# Berry-curvature velocity force and the splitting of chiral phonons

## Problem

**(a)** Show that nuclei moving slowly in a gapped electronic system obey $M\ddot u=-Ku+G\dot u$, and express $G$ through the electronic ground state.

**(b)** Find the frequencies and polarisations of a phonon doublet protected by a threefold axis.

**(c)** Let the displacement cant a spin. Find the frequency range in which its contribution to $G$ is adiabatic, and the splitting outside that range.

**(d)** Derive $G$ for the zone-centre optical doublet of the Haldane model on the honeycomb lattice.

**(e)** Evaluate the splitting for one set of model parameters.

## Premises and conventions

**P1.** The nuclei are classical, with real displacement coordinates $u_a$ of common mass $M$. The electrons, spins included, obey the time-dependent Schrödinger equation with a Hamiltonian $H(u)$ that also contains the repulsion of the nuclei. The force is $F_a=-\langle\partial_aH\rangle$, where $\partial_a=\partial/\partial u_a$.

**P2.** $H(u)$ has a normalised, non-degenerate ground state $\Psi(u)$ of energy $\mathcal E(u)$, both smooth in $u$. At $u=0$ the eigenstates are $|n\rangle$, with $|0\rangle=\Psi(0)$ and excitation energies $\hbar\omega_n\ge\hbar\omega_{\min}>0$ for $n\ge1$. The temperature is zero and there is no damping.

**P3.** The point $u=0$ is an equilibrium, and forces are kept to first order in $u$. Thus

$$H(u)=H_0+\sum_aV_au_a+\tfrac12\sum_{ab}W_{ab}u_au_b ,$$

and $\langle0|V_a|0\rangle=\partial_a\mathcal E=0$ by the Hellmann–Feynman theorem.

**P4.** The displacement is the same in every cell of the crystal. Masses, forces and the matrices $K$ and $G$ are taken per cell.

Harmonic motion is written $u_a=U_ae^{-i\omega t}+\text{c.c.}$ with $\omega>0$. The axes are right-handed, and the sense of rotation is that seen from $+z$. The velocity force is defined as $F_a=\sum_bG_{ab}\dot u_b$, which fixes the sign of $G$.

## (a) The velocity force

**Step 1. The driven electronic state.** Write the state as

$$e^{-i\mathcal E(0)t/\hbar}\Big[\,|0\rangle+\sum_{n\ge1}c_n(t)\,|n\rangle\Big].$$

The coefficient of $|0\rangle$ does not change at first order, because $\langle0|V_a|0\rangle=0$. Projecting the Schrödinger equation on $|n\rangle$ gives, at first order,

$$i\hbar\,\dot c_n=\hbar\omega_nc_n+\sum_b\langle n|V_b|0\rangle\,u_b(t).$$

A normal mode has a single frequency, so we take the solution that oscillates with $u$. For $\omega\ne\omega_n$ it is

$$c_n=-\frac1\hbar\sum_b\langle n|V_b|0\rangle\left[\frac{U_be^{-i\omega t}}{\omega_n-\omega}+\frac{U_b^*e^{i\omega t}}{\omega_n+\omega}\right].\tag{1}$$

**Step 2. The force.** By P1 and P3,

$$F_a=-\sum_b\langle0|W_{ab}|0\rangle u_b-\sum_{n\ge1}\big(\langle0|V_a|n\rangle c_n+\text{c.c.}\big).$$

Define $P^n_{ab}=\langle0|V_a|n\rangle\langle n|V_b|0\rangle$. The part of $F_a$ proportional to $e^{-i\omega t}$ takes the first term of (1) from $c_n$ and the conjugate of the second term from $c_n^*$. The two combine as

$$\frac{P^n_{ab}}{\omega_n-\omega}+\frac{(P^n_{ab})^*}{\omega_n+\omega}=\frac{2\omega_n\operatorname{Re}P^n_{ab}+2i\omega\operatorname{Im}P^n_{ab}}{\omega_n^2-\omega^2}.$$

Newton's law for the amplitudes is therefore

$$-M\omega^2U=-K(\omega)\,U-i\omega\,G(\omega)\,U,\tag{2}$$

with the real matrices

$$K_{ab}(\omega)=\langle0|W_{ab}|0\rangle-\frac2\hbar\sum_{n\ge1}\frac{\omega_n\operatorname{Re}P^n_{ab}}{\omega_n^2-\omega^2},\tag{3}$$

$$G_{ab}(\omega)=-\frac2\hbar\sum_{n\ge1}\frac{\operatorname{Im}P^n_{ab}}{\omega_n^2-\omega^2}.\tag{4}$$

The operators $V_a$ are Hermitian, so $P^n_{ba}=(P^n_{ab})^*$. Hence $K$ is symmetric and $G$ is antisymmetric.

**Step 3. The adiabatic limit.** For $\omega<\omega_{\min}$, each term of the sums in (3) and (4) differs from its static value by the relative amount

$$\frac{\omega^2}{\omega_n^2-\omega^2}\le\frac{\omega^2}{\omega_{\min}^2-\omega^2}.$$

For $\omega\ll\omega_{\min}$ we keep the force through first order in $\omega$, which replaces $K(\omega)$ and $G(\omega)$ by $K=K(0)$ and $G=G(0)$. Since $-i\omega U$ is the amplitude of $\dot u$, equation (2) becomes

$$\boxed{M\ddot u=-Ku+G\dot u.}\tag{5}$$

At $\omega=0$, equation (3) is the second-order perturbation formula for $\partial_a\partial_b\mathcal E$. Thus $K$ is the static force-constant matrix.

**Step 4. $G$ as a Berry curvature.** Differentiating $H\Psi=\mathcal E\Psi$ at $u=0$ gives the Sternheimer equation and its solution:

$$\big(H_0-\mathcal E(0)\big)|\partial_a\Psi\rangle=-V_a|0\rangle,\qquad\langle n|\partial_a\Psi\rangle=-\frac{\langle n|V_a|0\rangle}{\hbar\omega_n}\quad(n\ge1).$$

Inserting a complete set of states then gives

$$\langle\partial_a\Psi|\partial_b\Psi\rangle=\langle\partial_a\Psi|0\rangle\langle0|\partial_b\Psi\rangle+\sum_{n\ge1}\frac{P^n_{ab}}{\hbar^2\omega_n^2}.$$

Normalisation makes $\langle0|\partial_a\Psi\rangle$ imaginary, so the first term is real. Comparing the imaginary part with (4) at $\omega=0$ yields

$$\boxed{G_{ab}=-2\hbar\operatorname{Im}\langle\partial_a\Psi|\partial_b\Psi\rangle=\partial_aA_b-\partial_bA_a,\qquad A_a=i\hbar\langle\Psi|\partial_a\Psi\rangle.}\tag{6}$$

Here $A_a$ is $\hbar$ times the Berry connection in displacement space, and $G$ is $\hbar$ times its curvature. Equation (5) is the linearised Euler–Lagrange equation of $L=\tfrac12M\dot u^2+A\cdot\dot u-\mathcal E(u)$, so $A$ acts on the nuclei as a vector potential acts on a unit charge.

**Step 5. Consequences.**

- A change of phase $\Psi\to e^{i\chi(u)}\Psi$ adds the gradient $-\hbar\,\partial_a\chi$ to $A_a$ and leaves $G$ unchanged.
- The velocity force does no work, since antisymmetry gives $\sum_{ab}\dot u_aG_{ab}\dot u_b=0$.
- Suppose that an antiunitary time reversal $\Theta$ commutes with $H(u)$ for all $u$. By P2, $\Theta\Psi$ equals $\Psi$ up to a phase and gives the same $G$. Antiunitarity conjugates the scalar product in (6) and gives $-G$. Hence $G=0$: a nonzero $G$ requires broken time-reversal symmetry.
- For independent electrons, $V_a$ connects the ground state to single electron–hole pairs. With occupied orbitals $\psi_v$ and the projector $Q$ on the empty orbitals, (6) becomes $G_{ab}=-2\hbar\operatorname{Im}\sum_v\langle\partial_a\psi_v|Q|\partial_b\psi_v\rangle$. The first-order orbitals $Q|\partial_a\psi_v\rangle$ of static perturbation theory therefore determine $G$.

## (b) Splitting of a doublet

**Step 6. Symmetry.** Let $u=(u_x,u_y)$ transform as a vector under a threefold rotation about $z$ that is a symmetry of the system, and let it be uncoupled from other coordinates. The rotation matrix is

$$R=\cos\tfrac{2\pi}3\,\mathbb 1-\sin\tfrac{2\pi}3\,\epsilon,\qquad\epsilon=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

The non-degenerate ground state goes into itself up to a phase, so $K(\omega)$ and $G(\omega)$ commute with $R$, and hence with $\epsilon$. A real $2\times2$ matrix that commutes with $\epsilon$ is a combination of $\mathbb 1$ and $\epsilon$. The symmetric $K$ and the antisymmetric $G$ must then be

$$K(\omega)=\kappa(\omega)\,\mathbb 1,\qquad G(\omega)=g(\omega)\,\epsilon,\qquad g=G_{xy}.$$

**Step 7. Circular modes.** The eigenvectors of $\epsilon$ are

$$U_\sigma\propto\begin{pmatrix}1\\i\sigma\end{pmatrix},\qquad\epsilon\,U_\sigma=i\sigma\,U_\sigma,\qquad\sigma=\pm1.$$

They describe the motion $u=\rho\,(\cos\omega t,\ \sigma\sin\omega t)$ on a circle of radius $\rho$. Its angular momentum is $M(u_x\dot u_y-u_y\dot u_x)=\sigma M\omega\rho^2$, so $\sigma=+1$ is counterclockwise and $\sigma=-1$ is clockwise. Inserting $U_\sigma$ in (2) gives one scalar equation for each sense:

$$M\omega^2+\sigma\,\omega\,g(\omega)-\kappa(\omega)=0.\tag{7}$$

**Step 8. Adiabatic frequencies.** In the adiabatic limit $g$ is a constant and $\kappa=M\omega_0^2$, which we take to be positive. Equation (7) is then a quadratic, with the positive root

$$\boxed{\omega_\sigma=\sqrt{\omega_0^2+\Big(\frac g{2M}\Big)^2}-\sigma\,\frac g{2M},\qquad\omega_--\omega_+=\frac gM.}\tag{8}$$

The subscript labels the sense of rotation. For $g>0$ the clockwise mode is the higher one. For any $g\ne0$ the two frequencies differ, so the normal modes are the circular, or chiral, ones. The splitting does not depend on $\omega_0$. The product $\omega_+\omega_-$ equals $\omega_0^2$, and both frequencies stay real and positive for every $g$.

## (c) The spin-canting part

**Step 9. Model.** Give each cell a spin $\mathbf S$ of quantum number $s$, measured in units of $\hbar$. It sits in a local field along $z$, which the displacement tilts:

$$H_s=-\hbar\omega_mS_z-\gamma\,(u_xS_x+u_yS_y),\qquad\omega_m>0.\tag{9}$$

The level spacing $\hbar\omega_m$ is the zone-centre magnon energy of this model, and $\gamma$ is a real coupling constant. Equation (9) is invariant under a joint rotation of $u$ and $\mathbf S$ about $z$, so Step 6 applies.

The spins are taken to have no direct coupling to the band electrons. The two contributions to (3) and (4) then add. The band electrons are treated adiabatically; together with the nuclear repulsion they supply the constants $M\omega_0^2$ and $g_e$:

$$\kappa(\omega)=M\omega_0^2+\kappa_s(\omega),\qquad g(\omega)=g_e+g_s(\omega).$$

From here on $\omega_0$ is thus the frequency without spin coupling and without velocity force.

**Step 10. Response of the spin.** The ground state is $|0\rangle=|s,s\rangle$. The operators $V_a=-\gamma S_a$ connect it to the single state $|1\rangle=|s,s-1\rangle$, at excitation frequency $\omega_m$. From $S_-|s,s\rangle=\sqrt{2s}\,|s,s-1\rangle$,

$$\langle1|V_x|0\rangle=-\gamma\sqrt{s/2},\qquad\langle1|V_y|0\rangle=-i\gamma\sqrt{s/2}.$$

Hence $P_{xx}=\gamma^2s/2$ and $P_{xy}=i\gamma^2s/2$. Equations (3) and (4) give

$$\kappa_s(\omega)=-\frac{\gamma^2s}{\hbar}\,\frac{\omega_m}{\omega_m^2-\omega^2},\qquad g_s(\omega)=-\frac{\gamma^2s}{\hbar}\,\frac1{\omega_m^2-\omega^2}.\tag{10}$$

The second result can be written

$$\boxed{g_s(\omega)=\frac{g_s(0)}{1-\omega^2/\omega_m^2},\qquad g_s(0)=-\hbar s\Big(\frac\gamma{\hbar\omega_m}\Big)^2.}\tag{11}$$

As a check, the instantaneous ground state of (9) is, to first order in $u$,

$$\Psi=|s,s\rangle+\frac{\gamma}{\hbar\omega_m}\sqrt{\frac s2}\,(u_x+iu_y)\,|s,s-1\rangle,$$

and (6) applied to it returns the same $g_s(0)$. The ratio $\gamma/\hbar\omega_m$ is the static canting angle per unit displacement.

Equation (11) distinguishes three ranges.

- For $\omega\ll\omega_m$, $g_s$ tends to the Berry curvature $g_s(0)$. This is the adiabatic range of the spin.
- As $\omega$ approaches $\omega_m$, $|g_s|$ grows, and $g_s$ changes sign through a pole at $\omega_m$.
- For $\omega>\sqrt2\,\omega_m$, $|g_s|$ is smaller than $|g_s(0)|$. For $\omega\gg\omega_m$ it is suppressed as $g_s\simeq-g_s(0)\,\omega_m^2/\omega^2$.

**Step 11. Origin of the suppression.** For a circular mode, the force exerted by the spin has the amplitude

$$\big[\sigma\omega\,g_s(\omega)-\kappa_s(\omega)\big]U_\sigma=\frac{\gamma^2s}{\hbar}\,\frac{\omega_m-\sigma\omega}{\omega_m^2-\omega^2}\,U_\sigma=\frac{\gamma^2s}{\hbar\,(\omega_m+\sigma\omega)}\,U_\sigma.\tag{12}$$

By (9) this force equals $\gamma\langle\mathbf S_\perp\rangle$, where $\mathbf S_\perp=(S_x,S_y)$. The canting is therefore its static value multiplied by $\omega_m/(\omega_m+\sigma\omega)$. The pole lies in the clockwise channel, which is the sense of the free precession. For $\omega\gg\omega_m$ the factor tends to zero: the spin does not follow the tilting field, and the state $\Psi(u)$ used in (6) is not the state that it occupies.

**Step 12. Coupled modes.** Define

$$\nu=\frac{g_e}M,\qquad\eta=\frac{\gamma^2s}{\hbar M},\qquad x=\sigma\omega.$$

Inserting (12) in (7) and multiplying by $(x+\omega_m)/M$ gives one cubic for both senses of rotation:

$$p(x)=(x^2+\nu x-\omega_0^2)(x+\omega_m)+\eta=0.\tag{13}$$

Static stability, $\kappa(0)>0$, requires $\eta<\omega_0^2\omega_m$, which we assume. For $\gamma\neq0$ we then have $p(-\omega_m)=\eta>0$ and $p(0)<0$, while $p\to\pm\infty$ as $x\to\pm\infty$. There is consequently one real root in each of the intervals $x<-\omega_m$, $-\omega_m<x<0$ and $x>0$. The positive root is the counterclockwise phonon. The two negative roots are the clockwise phonon and the magnon, mixed by the coupling.

**Step 13. Splitting at weak coupling.** Let the frequency shifts be small compared with both $\omega_0$ and $|\omega_0-\omega_m|$. Expanding (13) about $x=\sigma\omega_0$ to first order in $\nu$ and $\eta$ gives

$$\omega_\sigma=\omega_0-\frac{\sigma\nu}2-\frac{\eta}{2\omega_0(\omega_m+\sigma\omega_0)}.$$

The difference of the two frequencies is

$$\boxed{\omega_--\omega_+=\nu-\frac{\eta}{\omega_m^2-\omega_0^2}=\frac1M\left[g_e+\frac{g_s(0)}{1-\omega_0^2/\omega_m^2}\right].}\tag{14}$$

This is the splitting of (8) with the spin part evaluated at the phonon frequency. It reduces to the total Berry curvature divided by $M$ when $\omega_0\ll\omega_m$.

## (d) The Haldane model

**Step 14. Lattice and coupling.** The honeycomb lattice has sublattices A and B, bond length $a$ and cell area $A_c=3\sqrt3\,a^2/2$. The bonds from an A site to its neighbours are $a\mathbf e_j$, with

$$\mathbf e_j=\big(\cos\tfrac{2\pi j}3,\ \sin\tfrac{2\pi j}3\big),\qquad j=0,1,2\pmod3.$$

The vectors $\mathbf b_j=a(\mathbf e_{j+1}-\mathbf e_j)$ join second neighbours. Both atoms have mass $m$. The optical coordinate is $\mathbf u=\mathbf u_B-\mathbf u_A$. With the centre of mass at rest, $\mathbf u_B=-\mathbf u_A=\mathbf u/2$, so the kinetic energy per cell is $m\dot{\mathbf u}^2/4$ and $M=m/2$.

Each site carries one orbital, and these orbitals are treated as a fixed orthonormal basis. There is one spinless electron per cell, and the site energies are zero. The matrix element on bond $j$ is $-T_j$, taken to be linear in the stretch $\mathbf e_j\cdot\mathbf u$:

$$T_j=t_1-\lambda\,\mathbf e_j\cdot\mathbf u,\qquad\lambda=\frac{\beta t_1}a,\qquad t_1>0.$$

The number $\beta$ measures the electron–phonon coupling. The second-neighbour element $\langle\mathbf r|H|\mathbf r+\mathbf b_j\rangle$ is $+it_2$ on A and $-it_2$ on B, and it breaks time reversal. It is taken to be independent of $\mathbf u$, since each sublattice moves rigidly.

Put $\theta_j=a\,\mathbf k\cdot\mathbf e_j$, so that $\sum_j\theta_j=0$. In the basis (A, B), with Pauli matrices $\boldsymbol\tau$, the Bloch Hamiltonian is $\mathbf d\cdot\boldsymbol\tau$, where

$$d_1=-\sum_jT_j\cos\theta_j,\qquad d_2=\sum_jT_j\sin\theta_j,\qquad d_3=-2t_2\Lambda,$$

$$\Lambda(\mathbf k)=\sum_j\sin(\theta_{j+1}-\theta_j).$$

The band energies are $\pm d$, with $d=|\mathbf d|$. At $\mathbf u=0$,

$$d^2=t_1^2|f|^2+4t_2^2\Lambda^2,\qquad f=\sum_je^{i\theta_j}.$$

**Step 15. The gap.** The three numbers $z_j=e^{i\theta_j}$ have product 1, so they are the roots of $z^3-fz^2+f^*z-1$. The discriminant of this cubic is $\prod_j(z_j-z_{j+1})^2=(-2i\Lambda)^2$. Expressing it through the coefficients gives

$$4\Lambda^2=27-18|f|^2-|f|^4+8\operatorname{Re}f^3.$$

Since $|f|\le3$, it follows that

$$d^2\ge27t_2^2+(t_1^2-51t_2^2)\,|f|^2.$$

The function $f$ vanishes at the two inequivalent zone corners, where $\Lambda^2=27/4$ and $d^2=27t_2^2$. For $0<|t_2|\le t_1/\sqrt{51}$ the gap therefore lies at the corners and is

$$E_g=6\sqrt3\,|t_2|.\tag{15}$$

The filled lower band then satisfies P2.

**Step 16. Matrix elements.** A zone-centre displacement conserves $\mathbf k$. Each excited state in (4) is thus a vertical transition of energy $2d$. With $\hat{\mathbf d}=\mathbf d/d$, the band projectors are $\Pi_\pm=(1\pm\hat{\mathbf d}\cdot\boldsymbol\tau)/2$, and $V_a=\partial_a\mathbf d\cdot\boldsymbol\tau$. Hence

$$P_{xy}=\operatorname{tr}\big(\Pi_-V_x\Pi_+V_y\big).$$

Traces of two or four Pauli matrices are real, and $\operatorname{tr}(\tau_i\tau_j\tau_l)=2i\varepsilon_{ijl}$. The two terms with three Pauli matrices contribute equally, giving

$$\operatorname{Im}P_{xy}=-\hat{\mathbf d}\cdot(\partial_x\mathbf d\times\partial_y\mathbf d).$$

Because $d_3$ does not depend on $\mathbf u$, the triple product equals $d_3J/d$, with $J=\partial_xd_1\,\partial_yd_2-\partial_yd_1\,\partial_xd_2$. The derivatives are

$$\partial_ad_1=\lambda\sum_je_{j,a}\cos\theta_j,\qquad\partial_ad_2=-\lambda\sum_je_{j,a}\sin\theta_j.$$

Using $(\mathbf e_j\times\mathbf e_{j+1})_z=\sqrt3/2$ and pairing the terms $(j,l)$ and $(l,j)$,

$$J=-\lambda^2\sum_{jl}(\mathbf e_j\times\mathbf e_l)_z\cos\theta_j\sin\theta_l=-\frac{\sqrt3}2\lambda^2\Lambda.$$

Therefore $\operatorname{Im}P_{xy}=-\sqrt3\,\lambda^2t_2\Lambda^2/d$.

**Step 17. The velocity-force coefficient.** Per cell, the sum in (4) becomes the Brillouin-zone average $\langle\cdots\rangle_{\rm BZ}=A_c\int d^2k\,(\cdots)/(2\pi)^2$:

$$g_e(\omega)=2\sqrt3\,\hbar\lambda^2t_2\left\langle\frac{\Lambda^2}{d\,(4d^2-\hbar^2\omega^2)}\right\rangle_{\rm BZ}.\tag{16}$$

Its adiabatic value is

$$\boxed{g_e=\frac{\sqrt3}2\,\frac{\hbar\beta^2}{a^2}\,t_1^2t_2\left\langle\frac{\Lambda^2}{d^3}\right\rangle_{\rm BZ}.}\tag{17}$$

The integrand is non-negative and even in $t_2$. Thus $g_e$ has the sign of $t_2$, and reversing $t_2$ exchanges the two chiral frequencies in (8). Since all terms have one sign and $2d\ge E_g$, equation (16) also gives, for $\hbar\omega<E_g$,

$$1\le\frac{g_e(\omega)}{g_e}\le\frac1{1-(\hbar\omega/E_g)^2}.\tag{18}$$

The band part is adiabatic for $\hbar\omega\ll E_g$, whereas the spin part requires $\omega\ll\omega_m$.

**Step 18. Small-gap limit.** Let $t_2\to0$ in (17). Outside small discs around the two corners, $d$ stays finite, and the contribution vanishes in proportion to $t_2$. At a small distance $q$ from a corner, expanding the exponentials in $f$ gives $|f|^2\simeq9a^2q^2/4$. To leading order in $t_2$, the two corners give

$$\left\langle\frac{\Lambda^2}{d^3}\right\rangle_{\rm BZ}\simeq2\,\frac{A_c}{(2\pi)^2}\,\frac{27}4\int_0^\infty\frac{2\pi q\,dq}{\big(\tfrac94t_1^2a^2q^2+27t_2^2\big)^{3/2}}=\frac3{2\pi t_1^2|t_2|}.$$

Hence

$$g_e\to g_D=\frac{3\sqrt3}{4\pi}\,\frac{\hbar\beta^2}{a^2}\operatorname{sgn}t_2.\tag{19}$$

The limit is finite and independent of the magnitudes of both hoppings. The range $\hbar\omega\ll E_g$ in which it may be used in (8) closes with the gap.

## (e) Numerical illustration

All parameters in the following table are assumed, and the results are those of this model.

| Assumed parameter | Value |
|---|---|
| Hopping $t_1$ | 1 eV |
| Hopping $t_2$ | 0.1 eV |
| Bond length $a$ | 1.5 Å |
| Coupling $\beta$ | 2 |
| Atomic mass $m$ | 20 amu |
| Phonon energy $\hbar\omega_0$ | 50 meV |
| Spin $s$ | 1 |
| Magnon energy $\hbar\omega_m$ | 5 meV |
| Spin coupling $\gamma$ | 10 meV/Å |

**Band part.** The hoppings satisfy $t_2<t_1/\sqrt{51}$, so (15) gives a gap of 1.04 eV. To evaluate (17), use the phases $\phi_0=\mathbf k\cdot\mathbf b_0$ and $\phi_1=\mathbf k\cdot\mathbf b_1$. Since $\mathbf b_0$ and $\mathbf b_1$ are primitive lattice vectors, the zone average is the average over $0\le\phi_0,\phi_1<2\pi$, with

$$\Lambda=\sin\phi_0+\sin\phi_1-\sin(\phi_0+\phi_1),$$

$$|f|^2=3+2\big[\cos\phi_0+\cos\phi_1+\cos(\phi_0+\phi_1)\big].$$

A uniform grid of 24 points per direction gives $t_1^3\langle\Lambda^2/d^3\rangle_{\rm BZ}$ = 2.769, and a grid of 30 points per direction gives 2.769. Then $g_e/\hbar$ = 0.426 Å⁻², which is 0.58 times the small-gap value (19). With $M$ = 10 amu, the band splitting is $\hbar\nu$ = 0.178 meV.

At the phonon frequency, (16) gives $g_e(\omega_0)/g_e$ = 1.0013, below the bound 1.0023 of (18). The adiabatic value of the band part is thus accurate to better than one per cent.

**Spin part.** The static canting per unit displacement is 2.0 rad/Å. Equation (11) gives $g_s(0)/\hbar$ = −4 Å⁻², which would contribute $\hbar g_s(0)/M$ = −1.67 meV to the splitting. The phonon lies above the magnon, however, and the factor $1/(1-\omega_0^2/\omega_m^2)$ is −0.0101. The spin contribution in (14) is therefore 0.0169 meV, and the total splitting is 0.195 meV.

**Frequencies.** The stability condition holds, with $\eta/(\omega_0^2\omega_m)$ = 0.00334. The table compares three treatments. The second row uses (8) with $g=g_e+g_s(0)$ and with $\omega_0^2$ replaced by $\kappa(0)/M=\omega_0^2-\eta/\omega_m$.

| Treatment | $\hbar\omega_+$ (meV) | $\hbar\omega_-$ (meV) | $\hbar(\omega_--\omega_+)$ (meV) |
|---|---|---|---|
| No spin coupling, Eq. (8) | 49.911 | 50.089 | 0.178 |
| Spin taken as adiabatic, Eq. (8) | 50.669 | 49.175 | -1.494 |
| Spin dynamics retained, Eq. (13) | 49.903 | 50.098 | 0.195 |

The third root of (13) is the clockwise magnon, at 4.983 meV. The splitting in the last row agrees with the weak-coupling formula (14) to better than one part in a thousand.

Using the static Berry curvature of the spin at $\omega_0>\omega_m$ gives, for these parameters, a splitting of the wrong sign and of too large a magnitude. With the spin dynamics retained, the clockwise phonon lies 0.195 meV above the counterclockwise one, and the Berry curvature of the Haldane band supplies 91 per cent of this splitting.

The plot below shows the magnitudes of the spin and band parts of $\hbar g/M$ against the frequency of the motion, for the assumed parameters and with the band part at its adiabatic value. The spin part follows its Berry curvature only well below the pole at $\hbar\omega_m$ = 5 meV, where $g_s$ changes from negative to positive, and falls as $1/\omega^2$ well above it. It drops below the band part at 16 meV, so the band dominates at the phonon energy of 50 meV although $|g_s(0)|$ is 9.4 times $g_e$.

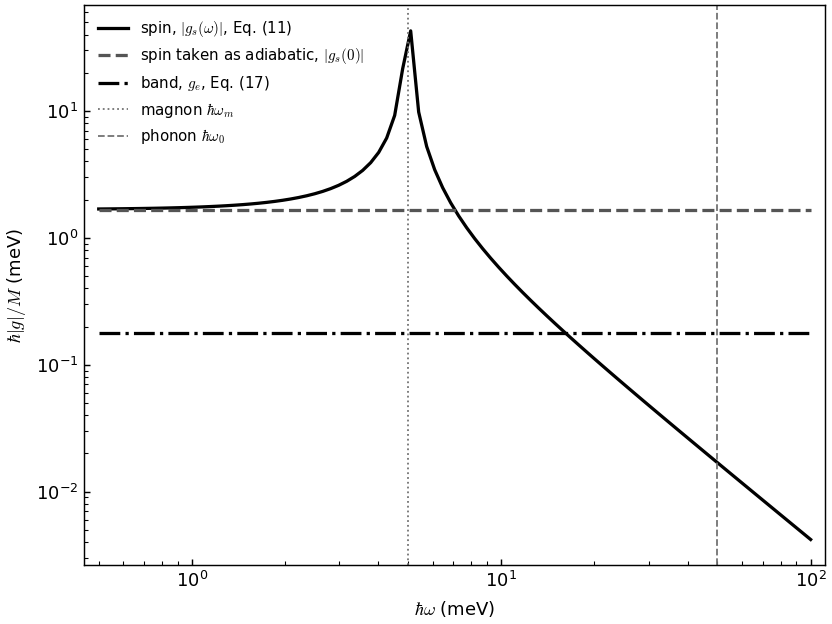

